## Appendix: Response of intermodulation to gain and phase distortion

**Model.** Write the input voltage as $\mathrm{Re}[x(t)e^{j\omega_0t}]$ and let $y$ be the corresponding output envelope. The amplifier is assumed to be cubic and memoryless in the envelope:

$$y=c_1\left[1+(p+jq)|x|^2\right]x ,$$

with constant $c_1$ and real constants $p$ and $q$. To first order in $A^2$, a single tone of amplitude $A$ suffers a relative gain error $pA^2$ (AM-AM) and a phase error $qA^2$ in radians (AM-PM). Compression means $p<0$.

**Question.** A model GaN HEMT amplifier with soft compression has the assumed coefficients $p$ = −0.04 V⁻² and $q$ = 0.02 V⁻². Two equal tones, each of amplitude $A$ = 0.5 V, drive it. How does the ratio of third-order intermodulation (IM3) to carrier respond when the tone power, $p$ or $q$ alone is changed?

**Two-tone result.** Tones at $\omega_0\pm\Omega$ give $x=A\left(e^{j\Omega t}+e^{-j\Omega t}\right)$, so

$$|x|^2x=A^3\left(6\cos\Omega t+2\cos3\Omega t\right).$$

Each output carrier therefore has the complex amplitude $c_1A[1+3(p+jq)A^2]$, and each IM3 product, at $\omega_0\pm3\Omega$, has $c_1(p+jq)A^3$. The ratio of their magnitudes is

$$r=\frac{\sqrt{p^2+q^2}\,A^2}{\sqrt{1+6pA^2+9(p^2+q^2)A^4}}. \tag{1}$$

For $3\sqrt{p^2+q^2}\,A^2\ll1$ this reduces to

$$r_0=\sqrt{(pA^2)^2+(qA^2)^2}. \tag{2}$$

The single-tone gain and phase errors, taken at the amplitude of one tone, add in quadrature. With $L=10\log_{10}r^2$ and $L_0=10\log_{10}r_0^2$, the model starts from $L_0$ = -39.03 dBc and $L$ = -38.77 dBc.

**Prediction by reasoning.** AM-AM supplies the fraction $w=p^2/(p^2+q^2)$ = 0.80 of the IM3 power. Multiplying $A^2$ by $s$, $p$ by $a$ and $q$ by $b$ in Eq. (2) gives

$$\Delta L_0=10\log_{10}s^2+10\log_{10}\left[wa^2+(1-w)b^2\right]. \tag{3}$$

- Halving the tone power halves $r_0$, whatever the value of $w$.
- Removing AM-AM leaves the fraction $1-w$ of the IM3 power. At fixed $q$ and $A$, no choice of $p$ brings $r_0$ below $|q|A^2$.
- Removing AM-PM leaves the fraction $w$, a smaller improvement because $w>1/2$.
- Doubling $q$ raises the IM3 power by the factor $4-3w$.
- Reversing either sign leaves $r_0$ unchanged.

Expanding the denominator of Eq. (1) to first order in $A^2$ adds a correction from the change in carrier compression:

$$\delta=-10\log_{10}(e)\,\Delta(6pA^2).$$

To this order, a change that increases $pA^2$ thus raises the carrier gain and makes $\Delta L$ lower than the $\Delta L_0$ of Eq. (3).

**Calculation.** The last column evaluates Eq. (1) before and after each change. Negative entries mean less distortion.

| Change | $\Delta L_0$ (dB) | $\delta$ (dB) | $\Delta L$ (dB) |
|---|---|---|---|
| $A^2\to A^2/2$ | -6.02 | -0.13 | -6.15 |
| $p\to0$ | -6.99 | -0.26 | -7.25 |
| $q\to0$ | -0.97 | 0 | -0.97 |
| $q\to2q$ | 2.04 | 0 | 2.04 |
| $q\to-q$ | 0 | 0 | 0 |
| $p\to-p$ | 0 | -0.52 | -0.52 |

The largest difference between $\Delta L_0+\delta$ and $\Delta L$ is 0.0039 dB. Reversing $q$ has no effect because Eq. (1) is even in $q$. Turning compression into equal expansion leaves the IM3 amplitude unchanged, so the improvement in the last row comes from the larger carrier.

The IM3-to-carrier ratio is plotted against $p$ at fixed $q$ = 0.02 V⁻² and $A$ = 0.5 V, with the model amplifier marked at $p$ = −0.04 V⁻². The approximation $L_0$ is symmetric in $p$ and falls at $p=0$ to the floor $r_0=|q|A^2$ set by AM-PM. Away from this minimum, the full result $L$ lies above $L_0$ under compression, which weakens the carrier, and below it under expansion.

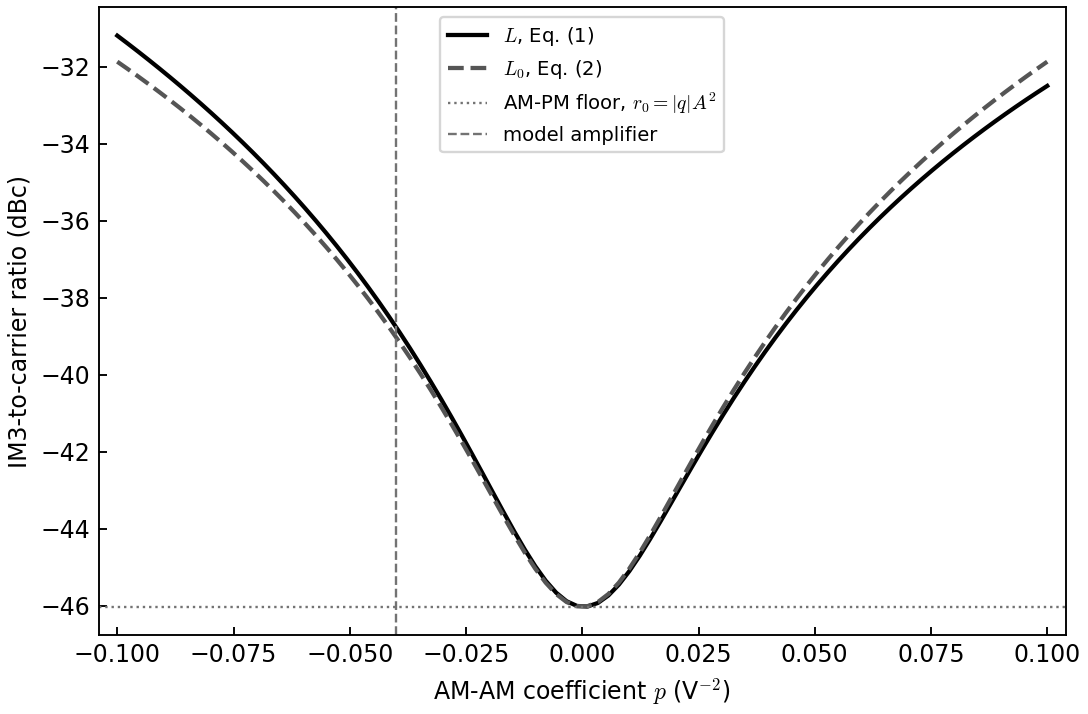

